Frozen-density embedding: potential, exactness condition and limits for Li⁺ bound to water

Conventions

Atomic units are used, with lengths in bohr and energies in hartree. Nuclei are clamped, electrons are non-relativistic, and potentials are potential energies of an electron. Subsystems A and B have nuclear potentials v_A and v_B and even electron numbers that sum to N. Without the nuclear repulsion,

E[ρ] = T_s[ρ] + ∫(v_A + v_B)ρ d³r + J[ρ] + E_xc[ρ]

is the lowest energy among wave functions of density ρ. Here T_s is the non-interacting kinetic energy, and the Hartree and exchange-correlation energies J and E_xc have derivatives v_H and v_xc. The ground state is taken to be non-degenerate, with energy E₀, density ρ₀ and excitation gap Δ > 0.

A subsystem density is admissible if it is non-negative, integrates to its electron number, and has a square root with square-integrable gradient. The non-additive kinetic energy is

T_nad = T_s[ρ_A + ρ_B] − T_s[ρ_A] − T_s[ρ_B].

Statements

Freeze an admissible ρ_B, and suppose that E[ρ_A + ρ_B] attains its minimum E_min over admissible ρ_A.

1. Embedding potential. Let the minimiser be non-interacting v-representable and the functionals differentiable there. Where ρ_A > 0, its orbitals obey

(−½∇² + v_A + v_H[ρ_A] + v_xc[ρ_A] + v_emb)φ_i = ε_i φ_i,  (1)

v_emb = v_B + v_H[ρ_B] + v_xc[ρ_A + ρ_B] − v_xc[ρ_A] + δT_nad/δρ_A.  (2)

2. Exactness condition. E_min ≥ E₀, with equality if and only if ρ₀ − ρ_B is admissible. The excess frozen charge q bounds the error from below:

E_min − E₀ ≥ Δ(q/N)², with q = ∫max(0, ρ_B − ρ₀) d³r.  (3)

3. Freeze-and-thaw. Minimising alternately over ρ_A and ρ_B cannot raise the energy. At a fixed point where both densities meet the premises of statement 1, they satisfy Cortona's coupled equations: (1) and its copy with A and B interchanged.

Proofs

Write T_s[ρ_A + ρ_B] = T_s[ρ_A] + T_s[ρ_B] + T_nad. Varying ρ_A with a multiplier μ for its electron number gives, where ρ_A > 0,

δT_s[ρ_A]/δρ_A + δT_nad/δρ_A + v_A + v_B + v_H[ρ_A + ρ_B] + v_xc[ρ_A + ρ_B] = μ.

This is the Euler equation of non-interacting electrons in the potential formed by all terms after the first. Using the linearity of v_H and separating v_A + v_H[ρ_A] + v_xc[ρ_A] gives (1) and (2).

For statement 2, let Ψ be the wave function that yields E_min, and S the modulus of its overlap with the ground state. Expansion in eigenstates gives E_min − E₀ ≥ Δ(1 − S²). Thus E_min = E₀ forces S = 1 and ρ_A = ρ₀ − ρ_B. Conversely, that density yields E₀ if it is admissible.

The difference of the projectors on the two states has extreme eigenvalues ±√(1 − S²). The electron count in the region where ρ_B > ρ₀ has its spectrum between 0 and N, so its two expectation values differ by at most N√(1 − S²). Because ρ_A ≥ 0, they differ by at least q. This proves (3).

For statement 3, each step includes its starting density among the candidates, and at a fixed point statement 1 applies to both subsystems.

Dimensional analysis and model

Compress all lengths by a factor λ, so that orbitals become λ^(3/2)φ(λr) and densities λ³ρ(λr). Kinetic terms scale as λ², electrostatic and exchange terms as λ. A local kinetic potential therefore goes as ρ^(2/3), and a local exchange potential as ρ^(1/3).

To evaluate (2), the model omits correlation and takes the Thomas–Fermi and Dirac potentials k²/2 and −k/π. Here k = (3π²ρ)^(1/3), and k, k_A and k_B belong to ρ_A + ρ_B, ρ_A and ρ_B. Then

v_emb = v_es + v_T + v_x,

v_es = v_B + v_H[ρ_B],  v_T = (k² − k_A²)/2,  v_x = −(k − k_A)/π.

The frozen subsystem is Li⁺, with Z = 3 and two 1s electrons:

ρ_B = (2ζ³/π)e^(−2x), with x = ζr.

Minimising the 1s² energy ζ² − 2Zζ + 5ζ/8 gives ζ = Z − 5/16 = 2.688 bohr⁻¹.

Water, at distance R, is represented across the ion by a uniform density ρ_A = n = n₀e^(−κR) and a uniform field F = 2p/R³. The field is that of a dipole p whose negative end faces the ion. The assumed parameters are n₀ = 3 bohr⁻³, κ = 2 bohr⁻¹, p = 0.75 e·bohr and R = 3.5 bohr; all numbers below are the model's. The regimes are set by x, the ratio t = ρ_B/ρ_A, the density n, and F/n.

Distance from the ion

Gauss's law gives

v_es = −[Z − 2 + 2(1 + x)e^(−2x)]/r.

For x ≪ 1, expansion of the exponential gives v_es = −Z/r + 2ζ − (4/3)ζ³r² + …. For x ≫ 1 the net-charge term −(Z − 2)/r leads, with the penetration correction −2ζe^(−2x). The two parts of the bracket cross where 2(1 + x)e^(−2x) = Z − 2, at x = 0.573, or r = 0.213 bohr.

Density ratio and absolute density

Since k = k_A(1 + t)^(1/3) = k_B(1 + 1/t)^(1/3), the binomial series gives for t ≪ 1

v_T = (k_A²t/3)(1 − t/6 + …),  v_x = −(k_A t/(3π))(1 − t/3 + …),

and for t ≫ 1

v_T = (k_B²/2)[1 − t^(−2/3) + O(1/t)],  v_x = −(k_B/π)[1 − t^(−1/3) + O(1/t)].

The leading forms cross at t = 27/8 for v_T and at t = 3√3 for v_x. The sum factorises:

v_T + v_x = (k − k_A)[(k + k_A)/2 − 1/π].

It is repulsive when k + k_A > 2/π. This holds for every ρ_B > 0 if n ≥ 1/(3π⁵) = 0.00109 bohr⁻³. In the opposite limit n → 0, it requires ρ_B > 8/(3π⁵).

Field strength and loss of exactness

Let each ion electron move in −ζ/r + Fr cos θ, with θ measured from the direction of the water. Substitution shows that the first-order perturbation equation is solved by

φ₁ = −(F/ζ³)x(1 + x/2) cos θ φ₀,

where φ₀ is the 1s orbital. The density changes by

δρ = 2ρ_B φ₁/φ₀ = −(4F/π)h(x) cos θ, with h = x(1 + x/2)e^(−2x).

Take ρ₀ = n + ρ_B + δρ near the ion, to first order in F. Since h′ = (1 − x − x²)e^(−2x), h peaks at x₀ = (√5 − 1)/2 with height h₀ = 0.235. Hence ρ₀ − ρ_B is non-negative if and only if

Λ = 4h₀F/(πn) ≤ 1,

independently of ζ. In this regime q = 0. For Λ > 1, put a(x) = Λh/h₀. Integrating n(a cos θ − 1) over the directions where it is positive gives

q = (πn/ζ³) ∫ x²(a − 2 + 1/a) dx,  (4)

taken between the roots x₁ < x₂ of a = 1.

Just above threshold, a − 1 ≈ Λ − 1 − b(x − x₀)²/2, with b = −h″(x₀)/h₀ = √5/[x₀(1 + x₀/2)]. The integrand becomes x₀²(a − 1)², so

q ≈ (16π/15)x₀²√(2/b) (n/ζ³)(Λ − 1)^(5/2).

For Λ ≫ 1, the term a in (4) leads, and the integral of x²h from 0 to ∞ is 3/4. The term −2 supplies the leading correction:

q ≈ 3F/ζ³ − (2π/3)n x₂³/ζ³, with x₂ ~ ½ ln Λ.

Because Λ ∝ e^(κR)/R³, large separation falls in this regime. There q ∝ R⁻³, and the bound (3) falls as R⁻⁶ at fixed Δ.

Numbers for the model complex

At the assumed distance, n = 0.00274 bohr⁻³ and F = 0.0350 atomic units. The potentials, in hartree, are:

r (bohr) | t | v_es | v_T | v_x | v_emb
0.1 | 2640 | −24.8 | 17.8 | −1.77 | −8.80
0.5 | 307 | −2.64 | 4.18 | −0.793 | 0.748
1 | 20.9 | −1.03 | 0.640 | −0.248 | −0.642
2 | 0.0969 | −0.500 | 0.00595 | −0.00431 | −0.498

The embedding potential turns positive at r = 0.180 bohr and negative again at 0.661 bohr. The kinetic crossover t = 27/8 lies at r = 1.34 bohr. The sum v_T + v_x is repulsive at every r; it acquires an attractive outer region when R exceeds ln(3π⁵n₀)/κ = 3.96 bohr.

The parameter Λ rises with R beyond 3/κ and passes 1 at R = 1.96 bohr. At the assumed distance Λ = 3.83, and (4) gives q = 7.96 × 10⁻⁴ electrons, a fraction 0.147 of the limiting form 3F/ζ³. The frozen free-ion density therefore violates the exactness condition in this model, on the side of the ion that faces the water.

The full integral (4) is compared with its threshold form and with the limiting form 3F/ζ³ as R varies, at fixed n₀ = 3 bohr⁻³, κ = 2 bohr⁻¹ and p = 0.75 e·bohr. The charge q rises steeply beyond R = 1.96 bohr, where it follows the threshold form, then passes through a broad maximum and approaches 3F/ζ³ from below. The assumed distance lies between the two regimes, where both forms overestimate q.

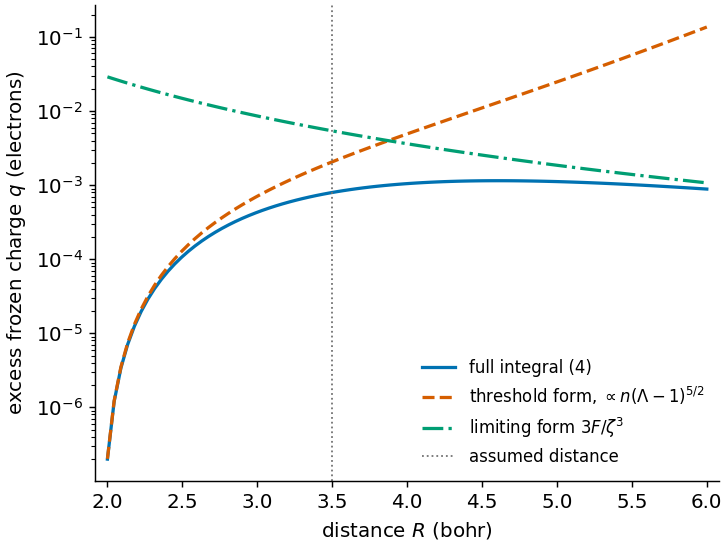

